\subsection*{Premises and conventions}

\textbf{Student.} The $6j$ symbol is an overlap of two coupled states. I do not see how the volume of a tetrahedron can get into it.

\textbf{Lecturer.} It enters through the eigenvalue equation that the overlap obeys. Set $\hbar=1$ and take three mutually commuting angular momenta $\mathbf J_1,\mathbf J_2,\mathbf J_3$ with quantum numbers $j_1,j_2,j_3$. Their sum has quantum number $j_4$ and a fixed projection. One basis of this space diagonalises $(\mathbf J_1+\mathbf J_2)^2$, with quantum number $j_5$; another diagonalises $(\mathbf J_2+\mathbf J_3)^2$, with quantum number $j_6$. With Condon--Shortley phases, the $6j$ symbol is defined through the real orthogonal matrix
\begin{equation}\label{def}
\begin{aligned}
U&=\langle (j_1j_2)j_5,j_3;j_4\,|\,j_1,(j_2j_3)j_6;j_4\rangle\\
&=(-1)^N\sqrt{(2j_5+1)(2j_6+1)}
\begin{Bmatrix} j_1&j_2&j_5\\ j_3&j_4&j_6\end{Bmatrix},
\end{aligned}
\end{equation}
where $N=j_1+j_2+j_3+j_4$. The four triads $(j_1,j_2,j_5)$, $(j_3,j_4,j_5)$, $(j_2,j_3,j_6)$ and $(j_1,j_4,j_6)$ obey the triangle rule and have integer sums, so $N$ is an integer. Define the lengths
\begin{equation}
L_i=j_i+\tfrac12,\qquad (L_1,\dots,L_6)=(a,b,c,d,x,y).
\end{equation}
I make three premises. First, all six lengths grow in proportion to a large parameter $\lambda$, and we seek the leading term. Second, they are the edges of a real tetrahedron of volume $V>0$ whose faces are the four triads. Third, when $x$ is raised or lowered at fixed $a,b,c,d,y$ until the tetrahedron is flat, no face collapses to a line.

\textbf{Student.} An eigenvalue equation leaves the sign of its solution open. What will fix it?

\textbf{Lecturer.} Racah's sum, which holds for all allowed arguments:
\begin{equation}\label{racah}
\begin{Bmatrix} j_1&j_2&j_5\\ j_3&j_4&j_6\end{Bmatrix}
=\Delta\sum_n\frac{(-1)^n\,(n+1)!}{\prod_{k=1}^4(n-\alpha_k)!\,\prod_{m=1}^3(\beta_m-n)!}.
\end{equation}
The $\alpha_k$ are the four triad sums. The $\beta_m$ are $N$, $j_1+j_3+j_5+j_6$ and $j_2+j_4+j_5+j_6$, and $n$ runs over the integers for which no factorial has a negative argument. The factor $\Delta$ is the product over the triads $(p,q,r)$ of the positive square roots of $(p+q-r)!\,(q+r-p)!\,(r+p-q)!/(p+q+r+1)!$.

At the largest allowed $j_5$, which is $\min(j_1+j_2,\,j_3+j_4)$, one of the $\alpha_k$ equals $N$. The sum then reduces to the term $n=N$, whose sign cancels the one in \eqref{def}. Calling the corresponding length $x_{\rm top}$, we have
\begin{equation}\label{top}
U>0\quad\text{at }x=x_{\rm top}.
\end{equation}

\subsection*{The reduced phase space}

\textbf{Student.} I still see no tetrahedron.

\textbf{Lecturer.} Treat $\mathbf J_1,\mathbf J_2,\mathbf J_3$ as classical vectors of lengths $a,b,c$ whose sum has length $d$. Lay them head to tail through the points $O,P,Q,R$. Then $OP=a$, $PQ=b$, $QR=c$, $OR=d$, $OQ=x$ and $PR=y$. The faces $OPQ$ and $OQR$ share the edge $x$, and Heron's formula gives their areas:
\begin{equation}\label{heron}
\begin{aligned}
16A_1^2&=[x^2-(a-b)^2]\,[(a+b)^2-x^2],\\
16A_2^2&=[x^2-(c-d)^2]\,[(c+d)^2-x^2].
\end{aligned}
\end{equation}
For given $x$ both triangles are rigid. If figures that differ by an overall rotation are identified, the one remaining freedom is the angle $\varphi$ of folding about $OQ$. Count it from the flat position with $P$ and $R$ on opposite sides of $OQ$, and take $-\pi<\varphi\le\pi$. Let $\theta_i$ be the exterior dihedral angle at the edge $L_i$, that is, the angle between the outward normals of the two adjoining faces. Then $|\varphi|=\theta_5$.

\textbf{Student.} Two coordinates do not yet make a phase space.

\textbf{Lecturer.} The Poisson brackets of angular momentum make them one. The function $x=|\mathbf J_1+\mathbf J_2|$ generates a rigid rotation of $\mathbf J_1$ and $\mathbf J_2$ about their sum at unit rate and leaves $\mathbf J_3$ alone. It therefore changes $\varphi$ at unit rate, so $x$ and $\varphi$ are canonically conjugate.

The length $x$ runs from $\max(|a-b|,|c-d|)$ to $\min(a+b,c+d)$. At each end one triangle collapses and the circle of $\varphi$ shrinks to a point, so the reduced space is a sphere. The length of the $x$ interval equals the number of allowed values of $j_5$, which gives one state per area $2\pi$.

Now express $y$ on this sphere. The components of $\mathbf J_2$ and $\mathbf J_3$ along $OQ$ are $(x^2+b^2-a^2)/2x$ and $(d^2-c^2-x^2)/2x$, by the law of cosines. Their transverse parts have lengths $h_1=2A_1/x$ and $h_2=2A_2/x$ and enclose the angle $\varphi$. Squaring $\mathbf J_2+\mathbf J_3$ gives
\begin{equation}\label{classical}
y^2=D(x)+2T(x)\cos\varphi,
\end{equation}
with
\begin{equation}
D=b^2+c^2+\frac{(x^2+b^2-a^2)(d^2-c^2-x^2)}{2x^2},\qquad
T=\frac{4A_1A_2}{x^2}.
\end{equation}
Equation \eqref{classical} determines $\theta_5$ from the six lengths, and relabelling the vertices gives the other five angles. The volume is $V=xh_1h_2\sin\theta_5/6$, so
\begin{equation}\label{volume}
T\sin\theta_5=\frac{6}{x}\,V.
\end{equation}

\textbf{Student.} Where are the two quantum states in this description?

\textbf{Lecturer.} The state of definite $j_5$ corresponds to the curve of constant $x$, and the state of definite $j_6$ to the curve of constant $y$. A curve has half the dimension of the sphere and the symplectic form vanishes on it, so these are two Lagrangian manifolds. By \eqref{classical} they meet at $\varphi=\pm\theta_5$: at the tetrahedron and at its mirror image. Differentiating \eqref{classical} at fixed $x$ gives the Poisson bracket at either intersection,
\begin{equation}\label{bracket}
|\{x,y\}|=\left|\frac{\partial y}{\partial\varphi}\right|=\frac{T\sin\theta_5}{y}=\frac{6}{xy}\,V.
\end{equation}

\textbf{Student.} Two such curves need not meet at all.

\textbf{Lecturer.} To see when they do, use the edge $y$ as the hinge. The faces $PQR$ and $OPR$ are then rigid, and the same calculation gives
\begin{equation}
x^2=\tilde D+2\tilde T\cos\theta_6,\qquad \tilde T\sin\theta_6=\frac{6}{y}\,V,
\end{equation}
where $\tilde D$ and $\tilde T$ do not depend on $x$. As $\theta_6$ falls from $\pi$ to $0$, $x$ rises from $x_-$ to $x_+$, where $x_\pm^2=\tilde D\pm2\tilde T$. The curves meet on this single interval. Eliminating $\theta_6$ from the two relations, and separately differentiating the first, we obtain
\begin{equation}\label{hinge}
V=\frac{y}{12}\sqrt{(x_+^2-x^2)(x^2-x_-^2)},\qquad
\frac{\partial\theta_6}{\partial x}=-\frac{1}{6}\,\frac{xy}{V}.
\end{equation}

\subsection*{The recursion and its semiclassical solution}

\textbf{Student.} All of that is classical. I want the quantum equation before I accept a wave on this sphere.

\textbf{Lecturer.} Fix $y$ and call the column of $U$ by the name $u(x)$. It is an eigenvector, with eigenvalue $y^2$, of
\begin{equation}
(\mathbf J_2+\mathbf J_3)^2+\tfrac14=b^2+c^2-\tfrac14+2\,\mathbf J_2\cdot\mathbf J_3,
\end{equation}
where I used $j_i(j_i+1)=L_i^2-\tfrac14$. Since $\mathbf J_2$ is a vector operator with respect to $\mathbf J_5=\mathbf J_1+\mathbf J_2$, the Wigner--Eckart theorem lets it change $j_5$ by at most one. On the diagonal, the projection theorem replaces $\mathbf J_2$ by its projection on $\mathbf J_5$:
\begin{equation}
\langle2\,\mathbf J_2\cdot\mathbf J_3\rangle
=\frac{2\langle\mathbf J_2\cdot\mathbf J_5\rangle\langle\mathbf J_5\cdot\mathbf J_3\rangle}{j_5(j_5+1)}
=\frac{(x^2-\frac14+b^2-a^2)(d^2-c^2-x^2+\frac14)}{2(x^2-\frac14)}.
\end{equation}
Between $j_5=s$ and $j_5=s-1$, the Wigner--Eckart theorem splits the element of $\mathbf J_2\cdot\mathbf J_3$ into two factors. They are the reduced element $2A_1(s)/\sqrt s$ of $\mathbf J_2$ and the rank-one coupling factor $2A_2(s)/\sqrt{s(4s^2-1)}$, with the areas \eqref{heron} evaluated at $x=s$. Their product is positive with Condon--Shortley phases. The two states have $x=s\pm\frac12$, so $s$ is their midpoint. The eigenvalue equation is therefore
\begin{equation}\label{rec}
t(x+\tfrac12)\,u(x+1)+t(x-\tfrac12)\,u(x-1)+\delta(x)\,u(x)=y^2u(x),
\end{equation}
with
\begin{equation}
\delta(x)=D\Bigl(\sqrt{x^2-\tfrac14}\Bigr)-\tfrac14,\qquad
t(x)=\frac{x\,T(x)}{\sqrt{x^2-\frac14}}.
\end{equation}
No approximation has been made so far.

\textbf{Student.} If the $j_i$ are large, why insist on adding one half to each?

\textbf{Lecturer.} The functions $D$ and $T$ are of order $\lambda^2$, while $\delta-D$ and $t-T$ are of order one. With the lengths $j_i+\frac12$ there is thus no correction of order $\lambda$. With the lengths $j_i$ there would be one. It would shift $\theta_5$ by an amount of order $1/\lambda$, and over the order of $\lambda$ steps of the recursion this would add up to a phase of order one.

Now try $u=B(x)e^{iS(x)}$. Let $k=S'$ be of order one, and let each derivative of $k$, $B$ or $T$ bring a factor $1/\lambda$. Taylor expansion gives
\begin{equation}
t(x\pm\tfrac12)\,u(x\pm1)=u(x)\,e^{\pm ik}
\left[T\pm\frac{T'}{2}\pm T\frac{B'}{B}+\frac{i}{2}Tk'+O(1)\right].
\end{equation}
Insert this in \eqref{rec}. At order $\lambda^2$ we get $y^2=D+2T\cos k$, which is \eqref{classical}. Hence $k=\pm\theta_5$, one wave for each intersection. At order $\lambda$ we get
\begin{equation}
T'\sin k+2T\frac{B'}{B}\sin k+Tk'\cos k=0,
\quad\text{that is,}\quad (B^2T\sin k)'=0.
\end{equation}
By \eqref{volume}, $B$ is proportional to $\sqrt{x/V}$. Since $u$ is real, the two waves combine to
\begin{equation}\label{wkb}
u(x)\simeq C\sqrt{\frac xV}\,\cos\left(\int^x\theta_5\,\mathrm dx'+\text{const}\right),\qquad C>0.
\end{equation}

\subsection*{The action integral}

\textbf{Student.} So the volume comes from the transport equation. But $\theta_5$ is an arccosine of a quotient of square roots. How do you integrate that?

\textbf{Lecturer.} With Schläfli's identity, $\sum_iL_i\,\mathrm d\theta_i=0$, which holds for any deformation of a tetrahedron with $V>0$. To prove it, let $\mathbf n_\mu$ be the outward unit normal of the face $\mu$. Let $\mathbf m_{\mu\nu}$ be the unit vector in that face which is perpendicular to the edge shared with the face $\nu$ and points out of the triangle. With $\theta_{\mu\nu}$ the exterior angle at that edge,
\begin{equation}
\mathbf n_\nu=\mathbf n_\mu\cos\theta_{\mu\nu}+\mathbf m_{\mu\nu}\sin\theta_{\mu\nu}.
\end{equation}
Differentiate $\cos\theta_{\mu\nu}=\mathbf n_\mu\cdot\mathbf n_\nu$, use $\mathbf n_\mu\cdot\mathrm d\mathbf n_\mu=0$, and divide by the sine:
\begin{equation}
\mathrm d\theta_{\mu\nu}=-\mathbf m_{\mu\nu}\cdot\mathrm d\mathbf n_\mu-\mathbf m_{\nu\mu}\cdot\mathrm d\mathbf n_\nu.
\end{equation}
Multiply by the edge length $L_{\mu\nu}$, sum over the six edges, and collect the terms face by face:
\begin{equation}
\sum_iL_i\,\mathrm d\theta_i=-\sum_\mu\mathrm d\mathbf n_\mu\cdot\sum_{\nu\ne\mu}L_{\mu\nu}\mathbf m_{\mu\nu}=0.
\end{equation}
Each inner sum vanishes because it consists of the three sides of a closed triangle, each turned through a right angle. It follows that
\begin{equation}\label{action}
\Phi=\sum_{i=1}^6L_i\theta_i\quad\text{satisfies}\quad
\frac{\partial\Phi}{\partial L_i}=\theta_i.
\end{equation}
In particular, $\Phi$ is an antiderivative of $\theta_5$ with respect to $x$.

\subsection*{The phase constant}

\textbf{Student.} An antiderivative leaves a constant open, and \eqref{wkb} diverges at $x_\pm$, just where a boundary condition would have to fix it.

\textbf{Lecturer.} Then we solve the recursion separately near $x_+$. There $\theta_6=0$, so the figure is flat with $O$ and $Q$ on opposite sides of $PR$. An edge on the outline of a flat tetrahedron has its two faces folded onto each other, so its exterior angle is $\pi$. An edge inside the outline has exterior angle $0$. The third premise leaves three cases:
\begin{equation}\label{cases}
\begin{array}{lll}
\text{(i) } OPQR\text{ convex:} & \theta_5=0, & \Phi(x_+)=\pi(a+b+c+d),\\
\text{(ii) } P\text{ inside }OQR\text{:} & \theta_5=\pi, & \Phi(x_+)=\pi(x_++c+d),\\
\text{(iii) } R\text{ inside }OPQ\text{:} & \theta_5=\pi, & \Phi(x_+)=\pi(x_++a+b).
\end{array}
\end{equation}
Take case (i). Beyond $x_+$ no real angle solves \eqref{classical}, so by continuity $y^2-D>2T$ up to $x_{\rm top}$. Rewrite \eqref{rec} as
\begin{equation}\label{flux}
t(x-\tfrac12)\,[u(x-1)-u(x)]=t(x+\tfrac12)\,[u(x)-u(x+1)]+g(x)\,u(x),
\end{equation}
where $g=y^2-\delta-t(x+\frac12)-t(x-\frac12)$. To leading order $g=y^2-D-2T$, which is positive beyond $x_+$. At the top of the range, $t(x_{\rm top}+\frac12)=0$ because one of the areas \eqref{heron} vanishes, and $u>0$ by \eqref{top}. Induction downwards in \eqref{flux} then shows that $u$ stays positive and grows as $x$ descends towards $x_+$.

Just below $x_+$ we have $g\simeq-T\theta_5^2$. By \eqref{hinge}, $V^2$ has a simple zero at $x_+$, so \eqref{volume} gives $\theta_5^2\simeq\kappa(x_+-x)$ with $\kappa$ positive and of order $1/\lambda$. The solution varies on the scale $\kappa^{-1/3}$, of order $\lambda^{1/3}$. This spans many steps, so the differences in \eqref{flux} become derivatives:
\begin{equation}
u''=\kappa\,(x-x_+)\,u.
\end{equation}
The solution that stays positive and falls with increasing $x$ is a positive multiple of $\mathrm{Ai}(-z)$, where $z=\kappa^{1/3}(x_+-x)$. For large positive $z$,
\begin{equation}
\mathrm{Ai}(-z)\simeq\frac{\cos\left(\frac23z^{3/2}-\frac\pi4\right)}{\sqrt\pi\,z^{1/4}},\qquad
\tfrac23z^{3/2}\simeq\int_x^{x_+}\theta_5\,\mathrm dx'=\Phi(x_+)-\Phi(x).
\end{equation}
The factor $z^{-1/4}$ matches $V^{-1/2}$, so the cosine in \eqref{wkb} is $\cos[\Phi(x)-\Phi(x_+)+\pi/4]$. Since $a+b+c+d=N+2$, the first line of \eqref{cases} gives
\begin{equation}\label{matched}
u(x)\simeq(-1)^N\,C\sqrt{\frac xV}\,\cos\left(\Phi+\frac\pi4\right).
\end{equation}

\textbf{Student.} In the other two cases $\theta_5$ tends to $\pi$. The wave changes sign at every step, so you cannot replace differences by derivatives.

\textbf{Lecturer.} Remove the alternation first, by writing $u=(-1)^{x_{\rm top}-x}\,\tilde u$. Then $\tilde u$ is positive at the top and obeys \eqref{rec} with the sign of $y^2-\delta$ reversed, which replaces $\theta_5$ by $\pi-\theta_5$. The previous argument applies to $\tilde u$. In case (ii) its cosine is
\begin{equation}
\begin{aligned}
\cos\left[\int_x^{x_+}(\pi-\theta_5)\,\mathrm dx'-\frac\pi4\right]
&=\cos\left[\Phi-\pi(x+c+d)-\frac\pi4\right]\\
&=(-1)^{j_3+j_4+j_5}\cos\left(\Phi+\frac\pi4\right),
\end{aligned}
\end{equation}
because $x+c+d=j_3+j_4+j_5+\frac32$. With $P$ inside $OQR$ we have $a+b<c+d$, so $x_{\rm top}-x=j_1+j_2-j_5$. The two signs multiply to $(-1)^N$, and \eqref{matched} follows again. Case (iii) is the same with the pairs $(a,b)$ and $(c,d)$ exchanged.

\textbf{Student.} You have used one turning point. The other imposes its own phase, and the two could disagree.

\textbf{Lecturer.} They agree because $y=j_6+\frac12$. At $x_-$ the points $O$ and $Q$ lie on the same side of $PR$. One possibility is that the outline is the face $(b,c,y)$ or $(a,d,y)$, with $\theta_5=0$. Airy matching then gives $\cos[\Phi-\Phi(x_-)-\pi/4]$, where $\Phi(x_-)/\pi$ is a triad sum plus $\frac32$.

The other possibility is a quadrilateral with sides $x,y,b,d$ or $x,y,a,c$, and $\theta_5=\pi$. Matching then gives an alternating sign times $\cos[\Phi-\pi(x+y+b+d)+\pi/4]$, or the same with $a,c$ for $b,d$. The sum of the four lengths is an integer that rises by one at each step, so it cancels the alternation. In both situations the result is $\pm\cos(\Phi+\pi/4)$, as \eqref{matched} requires.

\subsection*{Normalisation and result}

\textbf{Student.} That leaves $C$. Can you normalise with a function that diverges at both ends?

\textbf{Lecturer.} Yes, because $1/V$ diverges as an inverse square root, which is integrable. An Airy zone of width $\lambda^{1/3}$ in an interval of length $\lambda$ holds a fraction of order $\lambda^{-1/3}$ of the integral. The Airy function is bounded in that zone and decays beyond it, so the ends drop out at leading order.

In between, the squared cosine is $\frac12$ plus an oscillating term. The phase of that term advances by $2\theta_5$ per step, strictly between $0$ and $2\pi$, so its sum is of lower order. The column $u$ has unit norm, and the second relation in \eqref{hinge} does the integral:
\begin{equation}
1=\sum_xu^2\simeq\frac{C^2}{2}\int_{x_-}^{x_+}\frac{x\,\mathrm dx}{V}
=\frac{3C^2}{y}\,[\theta_6(x_-)-\theta_6(x_+)]=\frac{3\pi C^2}{y}.
\end{equation}
Hence $C^2=y/3\pi$, and
\begin{equation}\label{Uasym}
U\simeq(-1)^N\sqrt{\frac{xy}{3\pi V}}\,\cos\left(\Phi+\frac\pi4\right).
\end{equation}
The prefactor in \eqref{def} is $(-1)^N\,2\sqrt{xy}$. Dividing by it gives the Ponzano--Regge formula,
\begin{equation}\label{PR}
\boxed{\;\begin{Bmatrix} j_1&j_2&j_5\\ j_3&j_4&j_6\end{Bmatrix}
\simeq\frac{1}{2\sqrt{3\pi V}}\,
\cos\left[\sum_{i=1}^6\left(j_i+\tfrac12\right)\theta_i+\frac\pi4\right]\;}
\end{equation}

\textbf{Student.} What remains of the two Lagrangian manifolds in this formula, and what happens at $V=0$?

\textbf{Lecturer.} Use \eqref{bracket} to write \eqref{Uasym} as
\begin{equation}
U\simeq(-1)^N\sum_\pm\frac{e^{\pm i(\Phi+\pi/4)}}{\sqrt{2\pi\,|\{x,y\}|}}.
\end{equation}
Each intersection contributes one term, with an amplitude set by the Poisson bracket there. By \eqref{action}, the relative phase $2\Phi$ changes with $x$ at the rate $2\theta_5$. That is the rate at which the curve of constant $x$ sweeps out area between the two intersections.

At $V=0$ the tetrahedron and its mirror image coincide. The two intersections merge, the bracket vanishes and the curves are tangent. This is the caustic, where the amplitude in \eqref{PR} diverges and the Airy solution takes its place. Formula \eqref{PR} is thus the leading term under our three premises, for $x$ between $x_-$ and $x_+$ and at a distance from both that is large compared with $\lambda^{1/3}$.

\subsection*{A coupling element for $\mathrm H_2+\mathrm N_2$}

\textbf{Student.} A coupling matrix contains sums over whole rows of $U$, including entries near the caustic. Show me what the formula gives for one inelastic element.

\textbf{Lecturer.} Model both molecules as rigid rotors. Let $\mathbf J_1$ be the rotation of $\mathrm H_2$, $\mathbf J_2$ that of $\mathrm N_2$, and $\mathbf J_3$ the orbital angular momentum of their relative motion. Then $j_4$ is the total angular momentum $J$, and the collision channels carry the combined rotor quantum number $j_5$.

Assume the model interaction $v(\rho)P_2(\cos\chi)$. Here $\rho$ is the distance between the centres, $\chi$ is the angle between the $\mathrm N_2$ axis and the line of centres, and $P_2$ is the Legendre polynomial. This interaction does not act on $\mathrm H_2$ and commutes with $\mathbf J_2+\mathbf J_3$, so it is diagonal in $j_6$. For a transition $j_2\to j_2'$ at unchanged $j_3$, the addition theorem for spherical harmonics and the Wigner--Eckart theorem give the element of $P_2$ in terms of two $3j$ symbols and one $6j$ symbol:
\begin{equation}
\begin{aligned}
f(j_6)={}&(-1)^{j_2+j_2'+j_6}(2j_3+1)\sqrt{(2j_2+1)(2j_2'+1)}\\
&\times\begin{pmatrix} j_2'&2&j_2\\0&0&0\end{pmatrix}
\begin{pmatrix} j_3&2&j_3\\0&0&0\end{pmatrix}
\begin{Bmatrix} j_6&j_3&j_2'\\ 2&j_2&j_3\end{Bmatrix}.
\end{aligned}
\end{equation}
The coupling between the channels $(j_2,j_5)$ and $(j_2',j_5')$ is $v(\rho)M$, where
\begin{equation}\label{M}
M=\sum_{j_6}U'\,f(j_6)\,U
\end{equation}
and $U'$ is \eqref{def} with the primed quantum numbers. The symbol in $f$ has an entry $2$ that does not grow with $\lambda$, so I take it from \eqref{racah}. For $U$ and $U'$ I compare \eqref{racah} with \eqref{Uasym}.

Take $j_1=6$, $j_3=49$ and $J=45$. Let $\mathrm N_2$ go from $j_2=20$ to $j_2'=22$, with $j_5=20$ and $j_5'=22$. The sum has thirteen terms, with $y$ running from $39.5$ to $51.5$. By \eqref{classical}, the caustics lie at $y^2=D\pm2T$. This gives $y=39.07$ and $51.91$ for the initial channel, and $y=39.03$ and $51.88$ for the final one. Every term therefore belongs to real tetrahedra.

The overlap $U$ for the initial channel is plotted against $y$ at fixed $j_1=6$, $j_2=20$, $j_3=49$, $J=45$ and $j_5=20$, with \eqref{Uasym} as a continuous curve and Racah's values as points. The envelope $\pm\sqrt{xy/(3\pi V)}$ is nearly flat in the middle and diverges at the caustics, which lie just beyond the two ends of the curve. The curve follows the eleven inner points closely, but exceeds the first by 10 per cent and the last by 11 per cent.

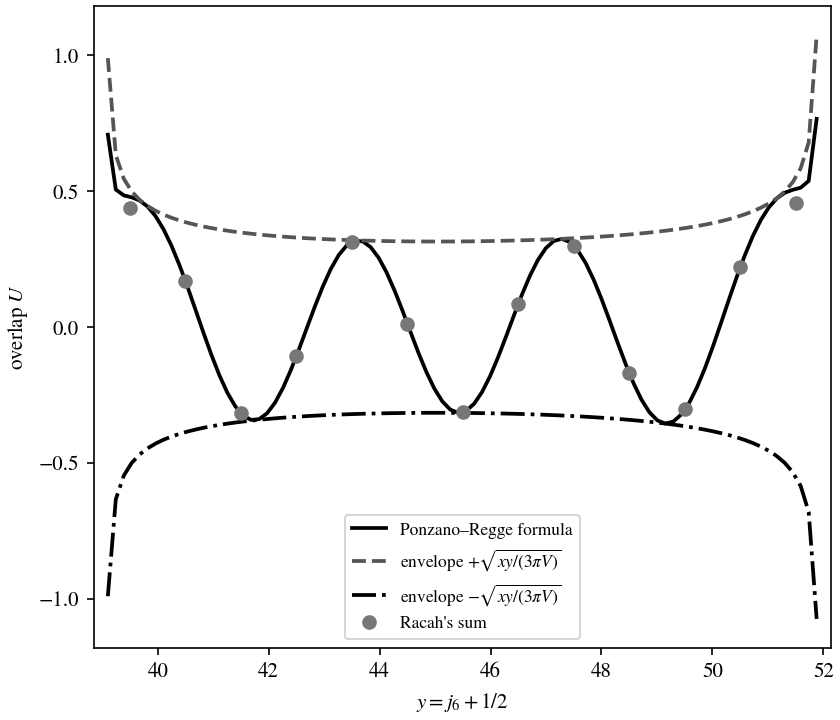

For the initial channel at $j_6=J$, the volume is $V=995.1$ and the phase is $\Phi=373.180$. Formula \eqref{PR} gives $-0.005128$ for the $6j$ symbol, and Racah's sum gives $-0.005120$. The table lists all the terms, with $V$ for the initial channel.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$j_6-J$ & $V$ & $U$, Racah & $U$, asymptotic & $U'$, Racah & $U'$, asymptotic\\
\hline
$-6$ & $333.8$ & $0.4366$ & $0.4791$ & $0.4527$ & $0.4858$\\
$-5$ & $591.3$ & $0.1704$ & $0.1689$ & $0.0866$ & $0.0858$\\
$-4$ & $745.0$ & $-0.3151$ & $-0.3173$ & $-0.3407$ & $-0.3424$\\
$-3$ & $851.4$ & $-0.1063$ & $-0.1061$ & $-0.0151$ & $-0.0152$\\
$-2$ & $925.2$ & $0.3131$ & $0.3137$ & $0.3174$ & $0.3180$\\
$-1$ & $972.3$ & $0.0133$ & $0.0134$ & $-0.0737$ & $-0.0735$\\
$0$ & $995.1$ & $-0.3127$ & $-0.3132$ & $-0.2921$ & $-0.2927$\\
$1$ & $993.5$ & $0.0853$ & $0.0851$ & $0.1572$ & $0.1570$\\
$2$ & $965.9$ & $0.2994$ & $0.3003$ & $0.2639$ & $0.2649$\\
$3$ & $907.9$ & $-0.1687$ & $-0.1683$ & $-0.2220$ & $-0.2216$\\
$4$ & $811.2$ & $-0.3023$ & $-0.3050$ & $-0.2676$ & $-0.2709$\\
$5$ & $656.1$ & $0.2206$ & $0.2187$ & $0.2599$ & $0.2581$\\
$6$ & $371.9$ & $0.4564$ & $0.5078$ & $0.4438$ & $0.5034$\\
\hline
\end{tabular}
\end{center}

The model's coupling element \eqref{M} is $M=-0.1512$ from the Racah columns and $M=-0.1653$ from the asymptotic ones, a difference of $9.4$ per cent.

\textbf{Student.} Is that difference spread over the sum, or does it come from the caustic?

\textbf{Lecturer.} Most of it comes from the first and last rows, which lie nearest the caustics and have the smallest volumes. Taking those two rows from Racah's sum and the other eleven from the Ponzano--Regge formula gives $M=-0.1516$, which differs from the full Racah value by $0.29$ per cent.